\section*{Kraitchman's equations for an asymmetric top: comments on the derivation}

\paragraph{Comment 1. What is assumed.}
A molecule is a rigid set of point masses $m_i$ with total mass $M$. Replacing one atom by another isotope changes its mass by $\Delta m\neq 0$ and moves no atom relative to the others. The rotational constants are those of the rigid body, $B_g=h/(8\pi^2I_g)$, for the parent and for the substituted species. The parent is an asymmetric top, so its three principal moments $I_x,I_y,I_z$ are distinct. Positions are column vectors measured from the parent's centre of mass along the parent's principal axes, and the substituted atom sits at $\mathbf r=(x,y,z)^{T}$. Primes mark the substituted species, and $\Delta$ means substituted minus parent.

\paragraph{Comment 2. Why planar moments replace moments of inertia.}
Define the planar tensor and compare it with the inertia tensor:
\begin{equation}
\mathbf P=\sum_i m_i\mathbf r_i\mathbf r_i^{T},\qquad
\mathbf I=\sum_i m_i\left(r_i^2\,\mathbf 1-\mathbf r_i\mathbf r_i^{T}\right)=(\operatorname{tr}\mathbf P)\,\mathbf 1-\mathbf P .
\label{eq:PI}
\end{equation}
The two tensors differ by a sign and a multiple of the unit matrix, so they share their principal axes. In these axes $\mathbf P=\operatorname{diag}(P_x,P_y,P_z)$, and \eqref{eq:PI} gives $I_x=P_y+P_z$ and its cyclic partners. Solving for the planar moments and subtracting two moments of inertia yields
\begin{equation}
P_x=\tfrac12(-I_x+I_y+I_z),\qquad I_x-I_y=P_y-P_x .
\label{eq:conv}
\end{equation}
Distinct $I_g$ therefore mean distinct $P_g$. The gain is that an added mass contributes to $\mathbf P$ a single product $\mathbf r\mathbf r^{T}$, a matrix of rank one.

\paragraph{Comment 3. Where the reduced mass comes from.}
The substitution shifts the centre of mass. Since $\sum_i m_i\mathbf r_i=0$, the new centre lies at
\begin{equation}
\mathbf R=\frac{\Delta m}{M+\Delta m}\,\mathbf r .
\end{equation}
For the new masses $m_i'$, with $\sum_i m_i'\mathbf r_i=(M+\Delta m)\mathbf R$, expanding the product about the new centre gives
\begin{equation}
\mathbf P'=\sum_i m_i'(\mathbf r_i-\mathbf R)(\mathbf r_i-\mathbf R)^{T}
=\sum_i m_i'\mathbf r_i\mathbf r_i^{T}-(M+\Delta m)\mathbf R\mathbf R^{T}.
\end{equation}
The first sum is $\mathbf P+\Delta m\,\mathbf r\mathbf r^{T}$. The last term is $(\Delta m)^2\mathbf r\mathbf r^{T}/(M+\Delta m)$. Hence
\begin{equation}
\mathbf P'=\mathbf P+\mu\,\mathbf r\mathbf r^{T},\qquad
\mu=\Delta m-\frac{(\Delta m)^2}{M+\Delta m}=\frac{M\,\Delta m}{M+\Delta m}.
\label{eq:update}
\end{equation}
Both $M$ and $M+\Delta m$ are positive, so $\mu$ has the sign of $\Delta m$. The shift of the centre is thus contained in $\mu$, and $\mathbf r$ still refers to the parent's centre.

\paragraph{Comment 4. How rotated axes drop out.}
The matrix \eqref{eq:update} has off-diagonal elements such as $\mu xy$, so the principal axes of the new species are in general turned against those of the parent. The spectrum of the new species supplies the eigenvalues $P_1',P_2',P_3'$ of $\mathbf P'$. These are the roots of $\det(\mathbf P'-\lambda\mathbf 1)$, which can be evaluated in the parent's axes.

Let $\mathbf e_j$ be the unit vectors and $r_j$ the components of $\mathbf r$. Column $j$ of $\mathbf P'-\lambda\mathbf 1$ is
\begin{equation}
(P_j-\lambda)\,\mathbf e_j+\mu r_j\,\mathbf r .
\end{equation}
A determinant is linear in each column, so it splits into terms that take one of the two pieces from each column. A term with two or more columns proportional to $\mathbf r$ vanishes. A term with $\mathbf r$ in column $j$ alone equals $\mu r_j^2$ times the other two factors $P_k-\lambda$. Therefore
\begin{align}
(P_1'-\lambda)(P_2'-\lambda)(P_3'-\lambda)={}&(P_x-\lambda)(P_y-\lambda)(P_z-\lambda)\nonumber\\
&+\mu\bigl[x^2(P_y-\lambda)(P_z-\lambda)+y^2(P_z-\lambda)(P_x-\lambda)\nonumber\\
&\qquad+z^2(P_x-\lambda)(P_y-\lambda)\bigr].
\label{eq:char}
\end{align}
No inverse of $\mathbf P-\lambda\mathbf 1$ was used, so $\lambda$ may be set equal to an eigenvalue of the parent.

\paragraph{Comment 5. One choice of $\lambda$ isolates one coordinate.}
At $\lambda=P_x$ every term on the right of \eqref{eq:char} that contains $P_x-\lambda$ vanishes. What remains is
\begin{equation}
\mu x^2=\frac{(P_1'-P_x)(P_2'-P_x)(P_3'-P_x)}{(P_y-P_x)(P_z-P_x)} .
\label{eq:product}
\end{equation}
The division is allowed because the parent's planar moments are distinct. The choices $\lambda=P_y$ and $\lambda=P_z$ give $y^2$ and $z^2$ by cyclic exchange of the labels.

If instead $P_x=P_y$, the factors $(P_y-\lambda)(P_z-\lambda)$ of $x^2$ and $(P_z-\lambda)(P_x-\lambda)$ of $y^2$ in \eqref{eq:char} are equal, so the coordinates $x$ and $y$ enter through $x^2+y^2$ alone. The moments then cannot separate them. This is where the asymmetric top is needed.

\paragraph{Comment 6. From the product to the usual brackets.}
The numerator of \eqref{eq:product} does not change when the primed moments are permuted. Any assignment of the labels $x,y,z$ to them therefore gives the same $x^2$. Take the assignment that puts $P_x',P_y',P_z'$ in the same order of size as $P_x,P_y,P_z$, and write $P_g'=P_g+\Delta P_g$. With \eqref{eq:conv},
\begin{equation}
\frac{P_y'-P_x}{P_y-P_x}=1+\frac{\Delta P_y}{P_y-P_x}=1+\frac{\Delta P_y}{I_x-I_y},
\end{equation}
and likewise for $z$. Inserting both ratios in \eqref{eq:product} gives Kraitchman's equations:
\begin{align}
x^2&=\frac{\Delta P_x}{\mu}\left[1+\frac{\Delta P_y}{I_x-I_y}\right]\left[1+\frac{\Delta P_z}{I_x-I_z}\right],\nonumber\\
y^2&=\frac{\Delta P_y}{\mu}\left[1+\frac{\Delta P_z}{I_y-I_z}\right]\left[1+\frac{\Delta P_x}{I_y-I_x}\right],\label{eq:K}\\
z^2&=\frac{\Delta P_z}{\mu}\left[1+\frac{\Delta P_x}{I_z-I_x}\right]\left[1+\frac{\Delta P_y}{I_z-I_y}\right].\nonumber
\end{align}
The first relation in \eqref{eq:conv} holds for each species in its own principal axes. Its difference is
\begin{equation}
\Delta P_x=\tfrac12(-\Delta I_x+\Delta I_y+\Delta I_z)\quad\text{and cyclic}.
\label{eq:dP}
\end{equation}
The denominators in \eqref{eq:K} contain the parent's moments. A check without denominators follows from the trace of \eqref{eq:update}:
\begin{equation}
\Delta P_x+\Delta P_y+\Delta P_z=\mu(x^2+y^2+z^2).
\label{eq:trace}
\end{equation}

\paragraph{Comment 7. Nothing is lost by using three values of $\lambda$.}
The two sides of \eqref{eq:char} have the same cubic term, so their difference is a polynomial of degree at most two. If \eqref{eq:K} holds, this difference vanishes at the three distinct points $P_x,P_y,P_z$ and is therefore zero for every $\lambda$. A real position whose squares satisfy \eqref{eq:K} thus reproduces all three primed moments.

\paragraph{Comment 8. When the coordinates are real.}
Number the parent's planar moments so that $P_1<P_2<P_3$, call the matching coordinates $q_1,q_2,q_3$, and order $P_1'\le P_2'\le P_3'$. For $\mu>0$, real coordinates exist if and only if
\begin{equation}
P_1\le P_1'\le P_2\le P_2'\le P_3\le P_3' .
\label{eq:inter}
\end{equation}

\emph{Necessity.} Let $f(\lambda)=(P_1'-\lambda)(P_2'-\lambda)(P_3'-\lambda)$. By \eqref{eq:product},
\begin{equation}
f(P_i)=\mu q_i^2\prod_{k\ne i}(P_k-P_i).
\end{equation}
The product over $k$ is positive, negative and positive for $i=1,2,3$. If no $q_i$ is zero, $f$ changes sign between $P_1$ and $P_2$ and again between $P_2$ and $P_3$. It changes sign once more above $P_3$, because $f\to-\infty$ as $\lambda\to+\infty$. These are its three roots, and they lie as \eqref{eq:inter} states. If some $q_i$ is zero, replace it by a small nonzero value and let that value tend to zero. The eigenvalues of a real symmetric matrix are continuous in its elements, so the inequalities survive in their weak form.

\emph{Sufficiency.} Under \eqref{eq:inter} the numerator of \eqref{eq:product} is nonnegative for $q_1$, nonpositive for $q_2$ and nonnegative for $q_3$. The denominators have the signs $+,-,+$. All three $q_i^2$ are then nonnegative, and Comment 7 supplies the position.

For $\mu<0$ the signs of $f(P_i)$ are reversed, and the third root lies below $P_1$. The same argument gives
\begin{equation}
P_1'\le P_1\le P_2'\le P_2\le P_3'\le P_3 .
\end{equation}
In both cases each $\Delta P_i/\mu$ is nonnegative. A set of moments in which one $\Delta P_i$ has the sign opposite to $\mu$ belongs to no real position under the premises of Comment 1.

The plot below shows the three primed moments against $\mu r^2$, both in units of $P_1$, for an illustrative parent with $P_1:P_2:P_3=1:2:3$ and an atom with $q_1^2=q_2^2=q_3^2=r^2/3$. For $\mu>0$ each curve lies above its own parent value, and the lower two stay below the next parent value. For $\mu<0$ each lies below its own parent value, and the upper two stay above the preceding one.

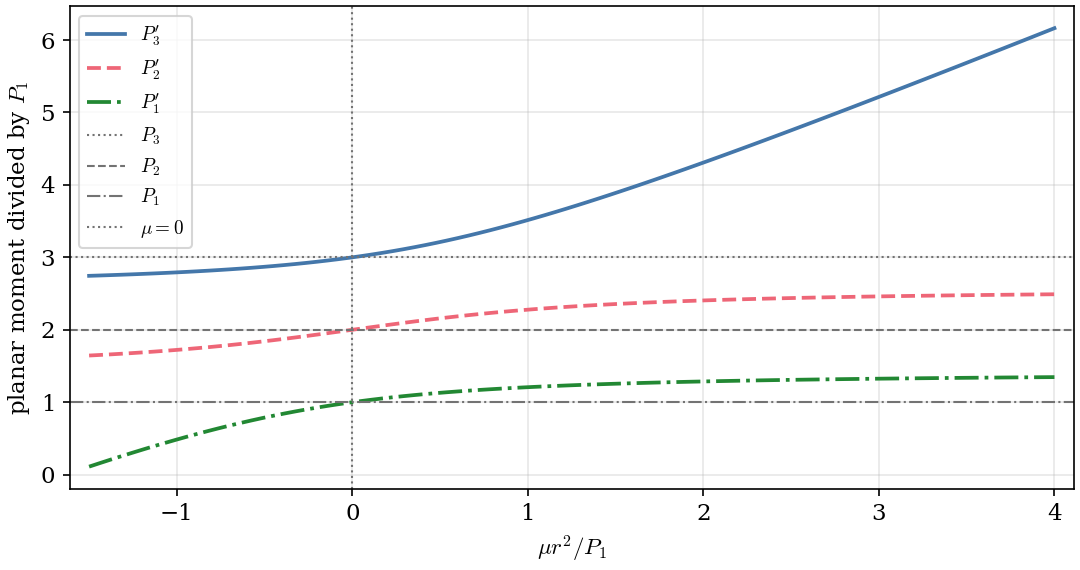

\paragraph{Comment 9. A zero coordinate and the missing signs.}
By \eqref{eq:product}, $x=0$ if and only if one of the primed moments equals $P_x$. It need not be the one labelled $P_x'$: if $P_y'=P_x$, the first bracket for $x^2$ in \eqref{eq:K} is zero while $\Delta P_x$ may differ from zero.

The right side of \eqref{eq:char} contains $x^2,y^2,z^2$ and no odd power. Reversing the sign of any coordinate leaves the moments unchanged, so three nonzero coordinates leave eight possible positions. A distance between two atoms needs their relative signs as further input.

\paragraph{Comment 10. The carbons of a model gauche-1-fluoropropane.}
In CH$_2$F--CH$_2$--CH$_3$ let C1 carry the fluorine, C2 be the middle carbon and C3 the methyl carbon. The model has assumed bond lengths C--C $=1.52$ \AA, C--F $=1.40$ \AA\ and C--H $=1.09$ \AA, and assumed tetrahedral angles and staggered bonds. The masses are $12$ u for $^{12}$C, $13.00335$ u for $^{13}$C, $18.99840$ u for F and $1.00783$ u for H. With
\begin{equation}
\mathbf u_1=\tfrac{(1,1,1)}{\sqrt3},\quad \mathbf u_2=\tfrac{(1,-1,-1)}{\sqrt3},\quad
\mathbf u_3=\tfrac{(-1,1,-1)}{\sqrt3},\quad \mathbf u_4=\tfrac{(-1,-1,1)}{\sqrt3},
\end{equation}
C2 is placed at the origin. Its bonds to C1, to C3 and to two H point along $\mathbf u_1,\mathbf u_2$ and $\mathbf u_3,\mathbf u_4$. From C1 the bond to F points along $-\mathbf u_3$ and those to H along $-\mathbf u_2,-\mathbf u_4$. From C3 the bonds to H point along $-\mathbf u_1,-\mathbf u_3,-\mathbf u_4$.

Perpendicular to the C1--C2 bond, the directions to C3 and F have components $\mathbf u_2+\mathbf u_1/3$ and $-(\mathbf u_3+\mathbf u_1/3)$. Their scalar product is $4/9$ and each has squared length $8/9$. The cosine of the dihedral angle F--C1--C2--C3 is therefore $1/2$, which is the gauche form.

Diagonalising the planar tensors of the parent and of the three species with one $^{13}$C gives the model's rotational constants. The axes are labelled so that $I_a<I_b<I_c$, hence $P_a>P_b>P_c$.

\begin{center}
\begin{tabular}{lccc}
species & $A$/MHz & $B$/MHz & $C$/MHz\\ \hline
parent & $14131.274$ & $5348.384$ & $4445.556$\\
$^{13}$C1 & $13947.705$ & $5320.267$ & $4414.918$\\
$^{13}$C2 & $13934.605$ & $5311.851$ & $4407.465$\\
$^{13}$C3 & $13997.824$ & $5220.239$ & $4345.190$
\end{tabular}
\end{center}

These constants now serve as the data. A constant in MHz turns into a moment in u\,\AA$^2$ by dividing it into $h/(8\pi^2)=505379.01$ MHz\,u\,\AA$^2$. The reduced mass is $\mu=0.987385$ u. For $^{13}$C1, \eqref{eq:dP} gives
\begin{equation}
\Delta P_a=0.40879,\qquad \Delta P_b=0.38010,\qquad \Delta P_c=0.09058\quad \text{u\,\AA}^2 .
\end{equation}
In increasing order, the planar moments $P_c,P_c',P_b,P_b',P_a,P_a'$ are $8.2866$, $8.3772$, $27.4766$, $27.8567$, $86.2053$ and $86.6141$ u\,\AA$^2$, as \eqref{eq:inter} requires. For the $b$ coordinate, \eqref{eq:K} reads
\begin{equation}
b^2=\frac{\Delta P_b}{\mu}\left[1+\frac{\Delta P_c}{I_b-I_c}\right]\left[1+\frac{\Delta P_a}{I_b-I_a}\right]
=(0.38496)(0.99528)(1.00696)\ \text{\AA}^2,
\end{equation}
so $|b|=0.6211$ \AA. The same steps give all nine coordinates. Each axis is directed so that C1 has a positive coordinate, and the signs for C2 and C3 are read from the model's geometry.

\begin{center}
\begin{tabular}{lccc}
atom & $a$/\AA & $b$/\AA & $c$/\AA\\ \hline
C1 & $0.6410$ & $0.6211$ & $0.3067$\\
C2 & $-0.7525$ & $0.6528$ & $-0.2995$\\
C3 & $-1.5226$ & $-0.5833$ & $0.1356$
\end{tabular}
\end{center}

The distances computed from these coordinates are C1--C2 $=1.5200$ \AA\ and C2--C3 $=1.5200$ \AA. Both return the assumed C--C bond length.